# Splitting temperature in a linear ramp

A bonded silicon pair with a weakened plane splits after a certain time at a fixed temperature. The question here is at what temperature it splits when the temperature rises steadily. The guide stops at each **Predict** line; write down your answer before reading on.

## Premises and conventions

$T$ is the absolute temperature of the weakened plane, $k$ is the Boltzmann constant, and $E$ is an energy per event, so that $E/kT$ is a pure number.

1. **Isothermal law.** At constant $T$ the pair splits after the time
$$t_s(T)=t_0\,e^{E/kT},$$
with positive constants $t_0$ and $E$.
2. **Additive damage.** A damage fraction $D$ starts at 0 and grows as $dD/dt=1/t_s(T(t))$. The pair splits when $D=1$.
3. **Linear ramp.** $T=T_i+bt$, with a constant rate $b>0$ and a starting temperature $T_i>0$.

Premise 2 agrees with premise 1: at constant temperature $D=t/t_s$, which reaches 1 at $t=t_s$.

## Step 1: from time to temperature

**Predict:** what replaces $dt$ when temperature becomes the integration variable?

Premise 3 gives $dt=dT/b$. The damage on reaching $T$ is therefore
$$D(T)=\frac{1}{b\,t_0}\int_{T_i}^{T}e^{-E/kT'}\,dT'.$$

The integrand is positive, so $D$ increases strictly. It tends to 1 at high $T'$, so $D$ grows without bound. Hence there is one temperature $T_s$ at which $D(T_s)=1$. This is the splitting temperature of the model.

## Step 2: a dimensionless form

Set $u=E/kT'$. Then $T'=E/(ku)$ and $dT'=-(E/k)\,du/u^2$. The minus sign is absorbed by exchanging the limits. With
$$x=\frac{E}{kT},\qquad x_i=\frac{E}{kT_i},\qquad \beta=\frac{k\,b\,t_0}{E},\qquad J(x)=\int_x^\infty\frac{e^{-u}}{u^2}\,du,$$
the damage becomes
$$D(T)=\frac{J(x)-J(x_i)}{\beta}.$$

Define $\eta=J(x_i)/\beta$. This is the damage that a ramp at the same rate would collect between absolute zero and $T_i$. With $x_s=E/kT_s$, the splitting condition $D=1$ reads
$$J(x_s)=\beta\,(1+\eta).$$

## Step 3: the integral for large $x$

**Predict:** the factor $e^{-u}$ falls as $u$ rises from $x$. Which end of the range supplies the leading term?

The lower end, $u=x$, does, and it corresponds to the highest temperature reached. Integration by parts, with $e^{-u}$ as the factor to be integrated, gives
$$J(x)=\frac{e^{-x}}{x^2}-2\int_x^\infty\frac{e^{-u}}{u^3}\,du.$$

Call the first term $g(x)=e^{-x}/x^2$. The remaining integral is positive, so $J(x)<g(x)$.

A lower bound follows from a direct differentiation:
$$-\frac{d}{du}\left[\frac{e^{-u}}{u(u+2)}\right]=\frac{e^{-u}}{u^2}\left[1-\frac{2}{(u+2)^2}\right]<\frac{e^{-u}}{u^2}.$$

Integrating from $x$ to infinity turns the left side into $e^{-x}/[x(x+2)]$ and the right side into $J(x)$. Together the two bounds are
$$\frac{x}{x+2}<\frac{J(x)}{g(x)}<1 .$$

Replacing $J$ by $g$ thus overestimates the integral by less than the fraction $2/x=2kT/E$ of $J$. The ratio $J/g$ tends to 1 as $x$ grows, which is the meaning of the condition $E\gg kT$.

## Step 4: the splitting formula

**Predict:** which equation results if $J$ is replaced by $g$ and $\eta$ is dropped?

The splitting condition becomes $g(x)=\beta$. Let $T_a$ be the temperature that solves it, and let $x_a=E/kT_a$. In the original quantities,
$$\left(\frac{kT_a}{E}\right)^2e^{-E/kT_a}=\frac{k\,b\,t_0}{E}.$$

Multiplying by $E^2/k$ gives the result:
$$\boxed{\,k\,T_a^2\,e^{-E/kT_a}=b\,E\,t_0\,}$$

The left side increases strictly with temperature from 0 to infinity, so there is one solution. To write it explicitly, take the square root of $x_a^2e^{x_a}=1/\beta$ and divide by 2:
$$\frac{x_a}{2}\,e^{x_a/2}=\frac{1}{2\sqrt\beta}.$$

The Lambert function $W$ is defined for positive argument by $W(z)e^{W(z)}=z$ with $W(z)>0$. Therefore
$$T_a=\frac{E}{2k\,W\!\left(\dfrac12\sqrt{\dfrac{E}{k\,b\,t_0}}\right)}.$$

The boxed equation also has a reading in terms of time. Dividing it by $bE\,e^{-E/kT_a}$ gives
$$t_s(T_a)=\frac{1}{b}\,\frac{kT_a^2}{E}.$$

At $T_a$ the isothermal splitting time equals the time the ramp needs to climb by $kT_a^2/E$.

## Step 5: the error in the temperature

**Predict:** the damage integral has a relative error of order $2kT/E$. Is the relative error of the temperature equally large?

It is smaller by a further factor of order $kT/E$, because the damage depends exponentially on $E/kT$. The proof has three parts.

**Sign.** From $g(x_s)>J(x_s)=\beta(1+\eta)>\beta=g(x_a)$ and the fact that $g$ decreases, $x_s<x_a$. Hence $T_s>T_a$: the formula gives a temperature below the splitting temperature of the model.

**Size.** Since $g(x_a)=\beta$ and $J(x_s)=\beta(1+\eta)$,
$$\ln\frac{g(x_s)}{g(x_a)}=\ln\frac{g(x_s)}{J(x_s)}+\ln(1+\eta).$$

The definition of $g$ makes the left side equal to $x_a-x_s+2\ln(x_a/x_s)$, which exceeds $x_a-x_s$. By the lower bound of step 3, the right side is less than $\ln(1+2/x_s)+\ln(1+\eta)$. Because $\ln(1+y)<y$ for $y>0$,
$$0<x_a-x_s<\frac{2}{x_s}+\eta .$$

Now $T_s/T_a=x_a/x_s$, so division by $x_s$ yields
$$0<\frac{T_s-T_a}{T_a}<2\left(\frac{kT_s}{E}\right)^2+\eta\,\frac{kT_s}{E}.$$

**Leading coefficient.** Set $\eta=0$. A second integration by parts gives $J/g=1-2/x+O(1/x^2)$, so $\ln(g/J)=2/x+O(1/x^2)$. The slope of $-\ln g$ is $1+2/x$, which tends to 1. Hence $x_a-x_s=2/x_s+O(1/x_s^2)$, and the relative temperature error is $2(kT_s/E)^2$ to leading order.

The starting term can be estimated without an integral. Since $J(x_i)<g(x_i)$ and $\beta=g(x_a)$,
$$\eta<\frac{g(x_i)}{g(x_a)}=\left(\frac{T_i}{T_a}\right)^2\exp\left[-\frac{E}{k}\left(\frac1{T_i}-\frac1{T_a}\right)\right].$$

By the bound on $(T_s-T_a)/T_a$, the formula for $T_a$ is accurate when $E\gg kT_s$ and $\eta\ll1$. The second condition says that the ramp starts cold enough for the omitted damage to be small.

## Step 6: the effect of the ramp rate

**Predict:** does a faster ramp split the pair at a higher or a lower temperature?

Take the logarithm of the boxed equation and differentiate at fixed $E$ and $t_0$:
$$\left(\frac{2}{T_a}+\frac{E}{kT_a^2}\right)dT_a=d\ln b,
\qquad
\frac{dT_a}{d\ln b}=\frac{kT_a^2}{E+2kT_a}.$$

The derivative is positive. A faster ramp spends less time in each temperature interval, so it must reach a higher temperature to collect the same damage.

## Numerical illustration

A silicon pair is ramped from 300 K at 50 K/s in a rapid thermal tool. The splitting law is a model with an assumed energy $E=$ 2.0 eV and an assumed prefactor $t_0=$ 10⁻¹² s. The temperatures below are those of this model.

**Predict:** which dimensionless number must be found first?

It is $\beta=kbt_0/E$, here 2.15 × 10⁻¹⁵. The Lambert expression then gives $x_a=$ 27.17 and
$$T_a=\frac{E}{k\,x_a},$$
which is **854.3 K**. The ramp reaches this temperature after 11.1 s. The isothermal splitting time there is 0.629 s, equal to the time for a climb of 31.4 K.

The approximation can now be checked against the full damage integral:

- At $T_a$ the integral gives $D=$ 0.933, so the damage is still short of 1 by 0.067. The estimate $2kT_a/E$ for this shortfall is 0.074.
- Solving $D=1$ with the full integral gives $T_s=$ 856.3 K, which is 2.0 K above $T_a$.
- The relative temperature error is 0.24 %, below the bound of 0.27 % from step 5.
- The starting term is $\eta=$ 1.9 × 10⁻²³, so its part of the bound is smaller than the part $2(kT_s/E)^2$.

The full damage integral is compared with its leading term $g(x)/\beta$ near the splitting temperature, for a ramp from 300 K at 50 K/s with $E=$ 2.0 eV and $t_0=$ 10⁻¹² s. The leading term lies above the full integral, so it reaches $D=1$ first, at $T_a$; the full integral reaches it at the slightly higher $T_s$.

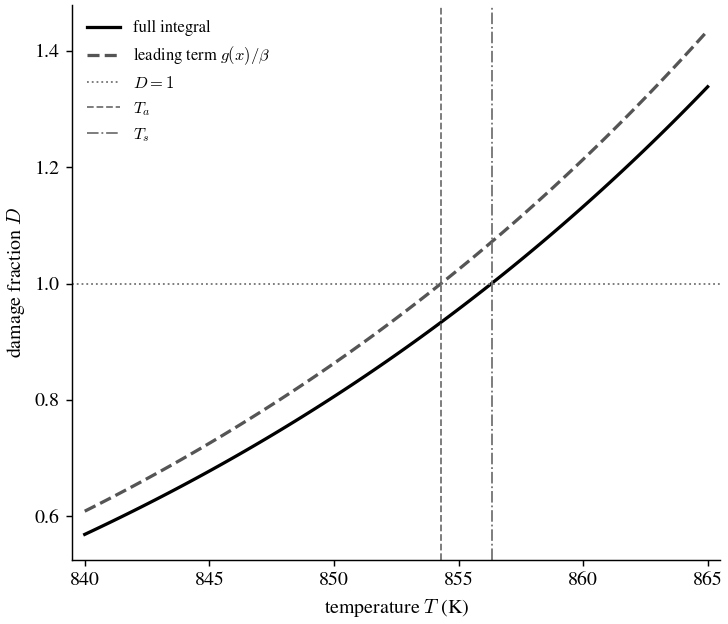

Finally, let the rate double to 100 K/s. The slope of step 6 multiplied by $\ln2$ predicts a rise of 20.3 K in $T_a$, while solving the boxed equation again gives a rise of 20.8 K.